# Response of the Chebyshev propagator to cutoff, time step, tolerance and Hamiltonian

## Problem

A Kohn–Sham orbital of bulk Ge is expanded in orthonormal plane waves whose wave vectors $\mathbf K$ (Bloch vector plus reciprocal lattice vector) obey $\hbar^2K^2/2m_{\rm e}\le E_{\rm cut}$, with $E_{\rm cut}$ = 25 Ry. One step of the real-time propagation applies

$$U=\exp(-iH\Delta t/\hbar),\qquad H=H_{\rm kin}+V .$$

Work with the following premises.

- $H$ is Hermitian and is held constant during the step. The error is the distance from this $U$ in the operator norm, and the arithmetic is free of rounding.
- In every normalised state of every basis used below, the expectation value of $V$ (pseudopotential, Hartree and exchange-correlation terms) lies between $V_-$ and $V_+$. The assumed values are $V_-$ = −2 Ry and $V_+$ = 1 Ry. The numerical results belong to this model.
- The reference step is $\Delta t$ = 0.05 fs, and the reference tolerance per step is $\varepsilon$ = 10⁻⁶.
- The cost is the number of applications of $H$ to one orbital per unit of propagated time.

**1.** Expand $U$ in Chebyshev polynomials and bound the error of truncation at degree $m$. Show that the bound falls faster than any exponential in $m$.

**2.** Choose the degree from this bound. Find how the degree and the cost respond to small changes, and evaluate the reference case.

In parts 3 to 7, start from the reference case. Predict the sign and size of the change in cost by reasoning, then calculate it.

**3.** The cutoff is doubled.

**4.** The step is doubled; then it is raised to 1 fs. What is the limit for long steps?

**5.** The tolerance is tightened from $\varepsilon$ to $\varepsilon^2$.

**6.** A constant is added to the potential; alternatively, the empty bands are raised by an amount equal to the band gap of Ge.

**7.** A uniform vector potential, constant during the step, is applied. What happens to the error if the expansion is not adjusted to it?

## Solution

### 1. The expansion and its error

**The energy interval.** The kinetic energy is diagonal in plane waves, with eigenvalues between $0$ and $E_{\rm cut}$. Every expectation value of $H$, and hence every eigenvalue, therefore lies in the interval from $V_-$ to $E_{\rm cut}+V_+$. Its centre and half width are

$$E_c=\frac{E_{\rm cut}+V_++V_-}{2},\qquad W=\frac{E_{\rm cut}+V_+-V_-}{2}. \tag{1}$$

Define

$$X=\frac{H-E_c}{W},\qquad R=\frac{W\Delta t}{\hbar}.$$

The spectrum of $X$ lies in $[-1,1]$, and $U=e^{-iE_c\Delta t/\hbar}\,e^{-iRX}$.

**The series.** The Jacobi–Anger expansion, valid for real and complex $\theta$, reads

$$e^{-iR\cos\theta}=\sum_{k=0}^{\infty}(2-\delta_{k0})(-i)^kJ_k(R)\cos k\theta ,$$

where $J_k$ is the Bessel function of the first kind. The Chebyshev polynomials are defined by $T_k(\cos\theta)=\cos k\theta$. Applying the expansion to each eigenvalue of $X$ gives

$$U=e^{-iE_c\Delta t/\hbar}\sum_{k=0}^{\infty}(2-\delta_{k0})(-i)^kJ_k(R)\,T_k(X). \tag{2}$$

Let $U_m$ be this sum cut off after $k=m$. The vectors $\phi_k=T_k(X)\psi$ follow from

$$\phi_0=\psi,\qquad \phi_1=X\psi,\qquad \phi_{k+1}=2X\phi_k-\phi_{k-1},$$

so $U_m\psi$ takes $m$ applications of $H$. Since $|T_k|\le1$ on $[-1,1]$,

$$\|U-U_m\|\le S(m,R)=2\sum_{k>m}|J_k(R)|. \tag{3}$$

**A bound on the coefficients.** In Bessel's integral

$$J_k(R)=\frac1{2\pi}\int_{-\pi}^{\pi}e^{i(k\theta-R\sin\theta)}\,d\theta$$

the integrand is entire and periodic, so the path may be shifted by $\theta\to\theta+ia$ with any $a>0$. On the shifted path the modulus of the integrand is $\exp(R\sinh a\cos\theta-ka)$. Therefore

$$|J_k(R)|\le e^{R\sinh a-ka}. \tag{4}$$

Inserted in (3), this gives a geometric series with the sum $2e^{R\sinh a-ma}/(e^a-1)$. For $m>R$ the exponent $R\sinh a-ma$ is smallest at

$$\cosh a=\frac mR .$$

With this choice of $a$, which is kept from here on,

$$\|U-U_m\|\le B(m,R)=\frac{2e^{-\Phi}}{e^a-1},\qquad \Phi=m\operatorname{arcosh}\frac mR-\sqrt{m^2-R^2}. \tag{5}$$

**Superexponential convergence.** Put $u=\tanh a=\sqrt{1-R^2/m^2}$. Then $e^a=m(1+u)/R$ and $\Phi=m(a-u)$, so

$$e^{-\Phi}=\left(\frac{eR}{2m}\right)^m\left[\frac{2e^{u-1}}{1+u}\right]^m .$$

The square bracket increases with $u$ and reaches $1$ at $u=1$, so it does not exceed $1$. For $m\ge 5R/3$ one has $e^a\ge3$, and the prefactor in (5) does not exceed $1$ either. Hence

$$\|U-U_m\|\le\left(\frac{eR}{2m}\right)^m=\exp\left(-m\ln\frac{2m}{eR}\right),\qquad m\ge\tfrac53R . \tag{6}$$

The decay rate per term, $\ln(2m/eR)$, grows without limit as $m$ increases at fixed $R$. The error thus falls faster than $e^{-\gamma m}$ for any fixed $\gamma$.

### 2. The law of response

Treat $m$ as continuous in (5) and write

$$\Lambda(m,R)=-\ln B=\Phi+\ln\frac{e^a-1}{2},\qquad L=\ln\frac1\varepsilon .$$

Differentiation gives $\partial\Phi/\partial m=a$ and $\partial\Phi/\partial R=-\sinh a$. From $m=R\cosh a$ follows $da=(dm-\cosh a\,dR)/(R\sinh a)$. Together these yield

$$d\Lambda=(a+\eta)\,dm-(\sinh a+\eta\cosh a)\,dR,\qquad \eta=\frac{1}{(1-e^{-a})R\sinh a}>0. \tag{7}$$

At fixed $R$, the function $\Lambda$ rises monotonically from $-\infty$ at $m=R$ to $+\infty$. The condition $B=\varepsilon$ therefore has one root $m=\nu$, and $\nu>R$. It is found by solving

$$R\,(a\cosh a-\sinh a)+\ln\frac{e^a-1}{2}=L,\qquad \nu=R\cosh a. \tag{8}$$

The first integer above $\nu$, called $M$, is a degree that guarantees the tolerance. To keep the jumps of $M$ out of the comparisons, the cost is defined from the continuous degree:

$$C=\frac{\nu}{\Delta t}=\frac W\hbar\cosh a. \tag{9}$$

Setting $d\Lambda=dL$ in (7) gives the response of the degree,

$$d\ln\nu=p\,d\ln R+\frac{dL}{\nu(a+\eta)},\qquad p=\frac{\tanh a+\eta}{a+\eta}. \tag{10}$$

With $R=W\Delta t/\hbar$, the response of the cost is

$$d\ln C=p\,d\ln W-(1-p)\,d\ln\Delta t+\frac{dL}{\nu(a+\eta)}. \tag{11}$$

Since $0<\tanh a<a$, the exponent obeys $0<p<1$. Three rules follow:

- A wider interval raises the cost, less than in proportion.
- A longer step lowers the cost.
- A tighter tolerance raises the cost.

The inequalities hold at every point along a change, so the rules apply to finite changes as well. The sizes are estimated by holding the coefficients at their reference values.

**Reference case** (subscript 0). Equation (1) gives $E_c$ = 12 Ry and $W_0$ = 14 Ry = 190 eV, so $R_0$ = 14.47. The root of (8) is $a_0$ = 1.330, and from it:

- $\nu_0$ = 29.27 and $M_0$ = 30;
- $\eta_0$ = 0.0534 and $p_0$ = 0.667;
- $C_0$ = 585 applications per fs.

At the degree $M_0$, direct summation of the truncated series for the eigenvalue $x=1$ of $X$ gives an error of 1.94 × 10⁻⁸. The successive bounds (3), (5) and (6) are 2.61 × 10⁻⁸, 3.60 × 10⁻⁷ and 3.15 × 10⁻⁶. The four numbers increase in the order in which the bounds were derived.

### 3. Doubling the cutoff

**Reasoning.** The cutoff enters (1) through the upper end of the interval. The range $V_+-V_-$ is unchanged, so $W$ grows by less than a factor of two: it becomes 26.5 Ry, and $W/W_0$ = 1.89. By (11) the cost must rise, by a factor between $1$ and $W/W_0$. With $p$ held fixed,

$$\frac C{C_0}\approx\left(\frac W{W_0}\right)^{p_0},$$

which is 1.53.

**Calculation.** With $R$ = 27.39, equation (8) gives $\nu$ = 45.81 and $M$ = 46. The cost ratio is 1.57, inside the predicted range. The estimate falls short because the exponent does not stay fixed: it has risen from 0.667 to 0.736 at the new cutoff.

The orbital being propagated appears nowhere in (8). The degree is set by the width of the interval, and it rises with the cutoff even for an orbital that has no weight in the added plane waves.

### 4. Lengthening the step

**Reasoning for a doubled step.** Doubling $\Delta t$ doubles $R$. Each step then needs more terms, but fewer than twice as many, because $p<1$. Half as many steps cover the same time, so the cost falls:

$$\frac C{C_0}\approx2^{-(1-p_0)},$$

which is 0.794.

**Calculation.** With $R$ = 28.94, equation (8) gives $\nu$ = 47.71 and $M$ = 48. The cost ratio is 0.815.

**The limit of long steps.** By (9) the cost stays above $W/\hbar$. To find its limit, fix any $a>0$ and take the degree $m=R\cosh a$. Then

$$\Phi=R\,(a\cosh a-\sinh a).$$

The bracket is positive, since it vanishes at $a=0$ and has the derivative $a\sinh a>0$. The prefactor in (5) is fixed, so $B\to0$ as $R\to\infty$. For sufficiently large $R$, therefore, $R<\nu<R\cosh a$. As $a$ may be taken arbitrarily small, $\nu/R\to1$ and

$$\lim_{\Delta t\to\infty}C=\frac W\hbar \tag{12}$$

at every fixed tolerance. In the model this limit is 289 applications per fs. No lengthening of the step can bring $C/C_0$ below 0.494.

The simpler expression $(eR/2m)^m$ in (6) does not give the limit (12). It is below $1$ just when $m>eR/2$. A degree chosen by setting it equal to $\varepsilon$ gives a cost that tends to $(e/2)\,W/\hbar$, too high by the factor 1.36.

**Reasoning for the step of 1 fs.** Here $R$ = 289.4. The power law with fixed $p_0$ would give a cost ratio of 0.369, which lies below the limit just derived and must be rejected. Use instead the leading terms for small $a$,

$$\Phi\approx\frac{Ra^3}{3},\qquad \nu-R\approx\frac{Ra^2}{2},$$

and leave out the logarithm in (8), so that $\Phi\approx L$. Then $a\approx(3L/R)^{1/3}$ and

$$\nu\approx R+\tfrac12(3L)^{2/3}R^{1/3}. \tag{13}$$

The first term is the price of the elapsed time. The second is the price of the accuracy, and its share decreases as $R$ grows. The prediction is $\nu\approx$ 329.0, or a cost ratio of 0.562.

**Calculation.** Equation (8) gives $\nu$ = 331.2 and $M$ = 332. The cost is 331 applications per fs, a ratio of 0.566 to the reference, and lies 14.4 % above the limit. Setting $(eR/2m)^m=\varepsilon$ would have asked for $m$ = 406.9. These figures rest on the premise that $H$ is constant over the whole of the longer step.

The cost falls steeply at short steps and then levels off toward $W/\hbar$, as the plot of $C/C_0$ against $\Delta t$ shows for $E_{\rm cut}$ = 25 Ry and $\varepsilon$ = 10⁻⁶. The long-step form (13) stays close to the solution of (8) over the whole range, whereas the power law with fixed $p_0$ holds only near the reference step and eventually drops below the limit. The degree taken from the simpler bound (6) always costs more, and its curve levels off at 0.672 instead of 0.494.

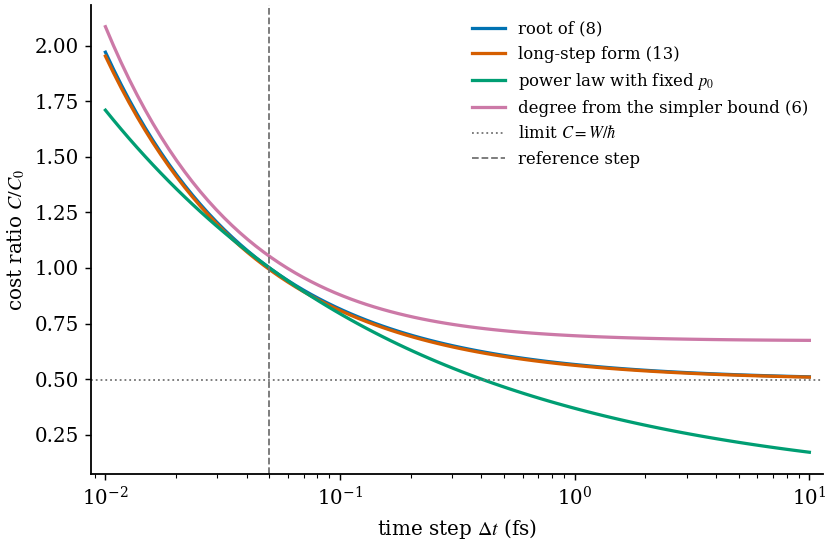

The limit also changes the answer to part 3. By (12), the factor by which a doubled cutoff raises the cost tends to the full $W/W_0$ = 1.89 for long steps. At 1 fs, equation (8) gives 1.81, against 1.57 at the reference step.

### 5. Tightening the tolerance

**Reasoning.** Going from 10⁻⁶ to 1 × 10⁻¹² doubles $L$ at fixed $R$, so the cost rises. If the error were a pure exponential $e^{-\gamma m}$, the degree would double. Here the first $R$ terms are spent before the bound (5) begins to apply, and beyond them each further term lowers $\ln B$ by $a+\eta$. By (10), one more decimal digit costs

$$\Delta\nu\approx\frac{\ln10}{a_0+\eta_0}$$

terms, which is 1.66. Doubling $L$ should add about $L/(a_0+\eta_0)$ = 9.99 terms, for a cost ratio of 1.34.

**Calculation.** Solving (8) with $2L$ on the right gives $\nu$ = 38.30 and $M$ = 39. The degree rises by 9.03, and the cost ratio is 1.31. Twice as many digits cost less than a third more work.

The increase is smaller than the linear estimate because the slope $a+\eta$ has grown from 1.38 to 1.66. The last digit is cheaper than the first, which is the superexponential convergence expressed as a cost.

### 6. Shifting the energies

**A constant in the potential.** Replacing $V$ by $V+V_0$ moves both ends of the interval by $V_0$. The centre becomes $E_c+V_0$, while $W$, $X$ and $R$ are unchanged. The predicted change in cost is zero.

Equation (2) confirms this term by term. Both $U$ and $U_m$ acquire the factor $e^{-iV_0\Delta t/\hbar}$, which has modulus $1$. The error, the degree and the density of the propagated orbital are unchanged.

**Raising the empty bands: reasoning.** Add the scissor term $E_gP$ to $H$, where $P$ is a fixed orthogonal projector on the empty bands. Take $E_g$ = 0.66 eV, the fundamental gap of Ge at 300 K (compiled value, Wing 2021). The expectation value of the new term lies between $0$ and $E_g$. The upper end of the interval thus rises by $E_g$, and $W$ rises by $E_g/2$. The cost goes up by

$$\frac{\Delta C}{C_0}\approx p_0\,\frac{E_g}{2W_0},$$

which is 0.116 %. The gap enters through its ratio to the full width of the interval, 381 eV.

**Calculation.** With $R$ = 14.49, equation (8) gives $\nu$ = 29.30, a rise in cost of 0.116 %. The integer degree remains 30. Raising the empty bands by the whole gap of Ge adds no application of $H$ to the step.

### 7. Applying a vector potential

Let $q_{\rm e}$ be the elementary charge and $a_{\rm B}$ the Bohr radius, and take $q_{\rm e}Aa_{\rm B}/\hbar$ = 0.1. The basis and the bounds $V_\pm$ are kept. The kinetic energies become $(\hbar\mathbf K+q_{\rm e}\mathbf A)^2/2m_{\rm e}$.

**Reasoning with the interval adjusted.** By the triangle inequality, the kinetic energies lie between $0$ and $(\sqrt{E_{\rm cut}}+\sqrt{E_A})^2$, where $E_A=q_{\rm e}^2A^2/2m_{\rm e}$. The upper end of the interval rises by

$$\delta E=2\sqrt{E_{\rm cut}E_A}+E_A .$$

The first term is linear in $|\mathbf A|$ and is amplified by the cutoff. Although $E_A$ is 0.0100 Ry, the shift is $\delta E$ = 1.01 Ry. The half width grows by $\delta E/2$, or 3.61 %. The cost rises for either sign of $\mathbf A$, and the power law of part 3 predicts an increase of 2.39 %.

**Calculation.** With $R$ = 14.99, equation (8) gives $\nu$ = 29.97 and $M$ = 30. The cost rises by 2.40 %.

**Reasoning with the interval not adjusted.** Now keep $E_c$, $W_0$ and $M_0$ at their reference values, so that the cost is unchanged. Suppose that $H$ has an eigenvalue at the new upper end. The corresponding eigenvalue of $X$ is

$$x=1+\frac{\delta E}{W_0}=\cosh b ,$$

with $x$ = 1.072 and $b$ = 0.378. For this eigenvalue $T_k(x)=\cosh kb$, and the inequality $|T_k|\le1$ behind (3) is lost.

The infinite series still converges, because (4) may be used with a shift $a>b$. Its terms, however, are multiplied by $\cosh kb$ compared with those at $x=1$. Representing each remainder by its first term, $k=M_0+1$, predicts that the error grows by the factor

$$\cosh\big[(M_0+1)\,b\big],$$

which is 6.1 × 10⁴.

**Calculation.** Summing the series to degree $M_0$ at this $x$ and subtracting it from $e^{-iR_0x}$ gives an error of 0.00114, against 1.94 × 10⁻⁸ at $x=1$. The ratio is 5.9 × 10⁴, and the error exceeds the tolerance by the factor 1100. Adjusting the interval, at the extra cost of 2.40 %, restores the guarantee (5).

### Collected results

Each row uses an interval that encloses the spectrum. The last column is the Bessel sum (3), evaluated numerically at the chosen degree.

| Change | $R$ | $\nu$ | $M$ | $C/C_0$ predicted | $C/C_0$ calculated | $S(M,R)$ |
|---|---|---|---|---|---|---|
| Reference, or constant added to $V$ | 14.47 | 29.27 | 30 | 1 | 1 | 2.6 × 10⁻⁸ |
| Cutoff doubled | 27.39 | 45.81 | 46 | 1.530 | 1.565 | 4.9 × 10⁻⁸ |
| Step doubled | 28.94 | 47.71 | 48 | 0.794 | 0.815 | 4.4 × 10⁻⁸ |
| Step of 1 fs | 289.4 | 331.17 | 332 | 0.562 | 0.566 | 1.9 × 10⁻⁸ |
| Tolerance squared | 14.47 | 38.30 | 39 | 1.341 | 1.308 | 1.9 × 10⁻¹⁴ |
| Empty bands raised by $E_g$ | 14.49 | 29.30 | 30 | 1.001 | 1.001 | 2.7 × 10⁻⁸ |
| Vector potential | 14.99 | 29.97 | 30 | 1.024 | 1.024 | 7.0 × 10⁻⁸ |

In every row the Bessel sum lies below the required tolerance. Each predicted change has the calculated sign, and the largest relative deviation of a predicted cost ratio from the calculated one is 2.6 %.